# Energy balance of an electron spreading into a shell

We follow the lowest electron state of a model core–shell quantum dot as its shell thickness $H$ grows. Without a shell, the electron is squeezed into the core, and its energy $E_e$ is entirely kinetic. The first layers give it room at little cost: the magenta curve leaves zero nearly flat, because the wave function must vanish at the outer surface and a thin shell therefore holds very little density. Up to the dotted line, the kinetic part falls by about 180 meV, while the potential part takes back only about 20 meV.

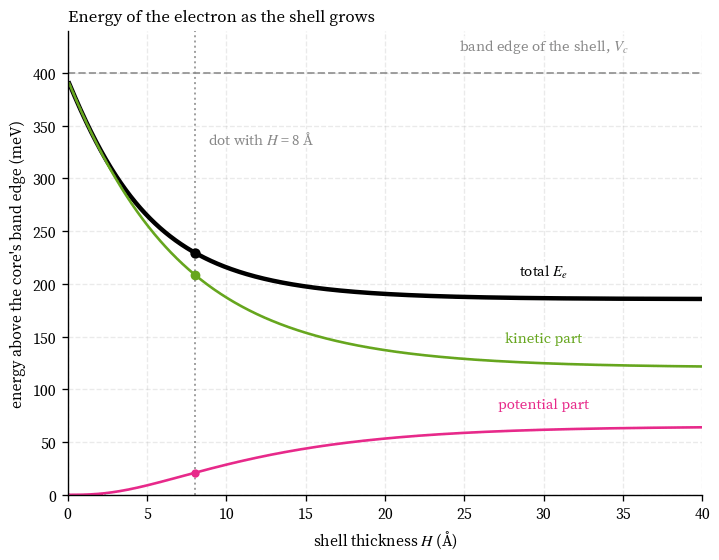

**Figure 1.** Electron energy $E_e$ (black) and its kinetic (green) and potential (magenta) parts against shell thickness. Spherical effective-mass model with parabolic bands and a hard outer wall; core radius 35 Å, electron masses 0.078 (core) and 0.127 (shell) free-electron masses. Energies are measured from the core's band edge; the shell's band edge lies at $V_c = 400$ meV. Dots mark $H = 8$ Å. Parabolic bands overstate $E_e$ where it exceeds roughly 200 meV, i.e. for the thinner shells.

Beyond the dotted line the terms of the exchange worsen. By the right-hand edge, the magenta curve has climbed about half as far as the green one has fallen. The total still goes down, as it must: moving the wall outwards only adds to the wave functions available to the electron.

The magenta curve also locates the electron. Only the shell contributes potential energy, so the probability of finding the electron there is the curve's height divided by $V_c$. At $H = 8$ Å this gives $21/400 \approx 5\,\%$; the same division gives about 13 % at 20 Å and 16 % at the right-hand edge. This last stretch of the spreading barely registers in $E_e$. Between 20 and 40 Å the black curve is almost level, yet both of its parts are still moving, in opposite directions. In this range, $E_e$ is a poor gauge of how far the electron has spread.

Run time: a run of the calculation behind this took 0.02 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
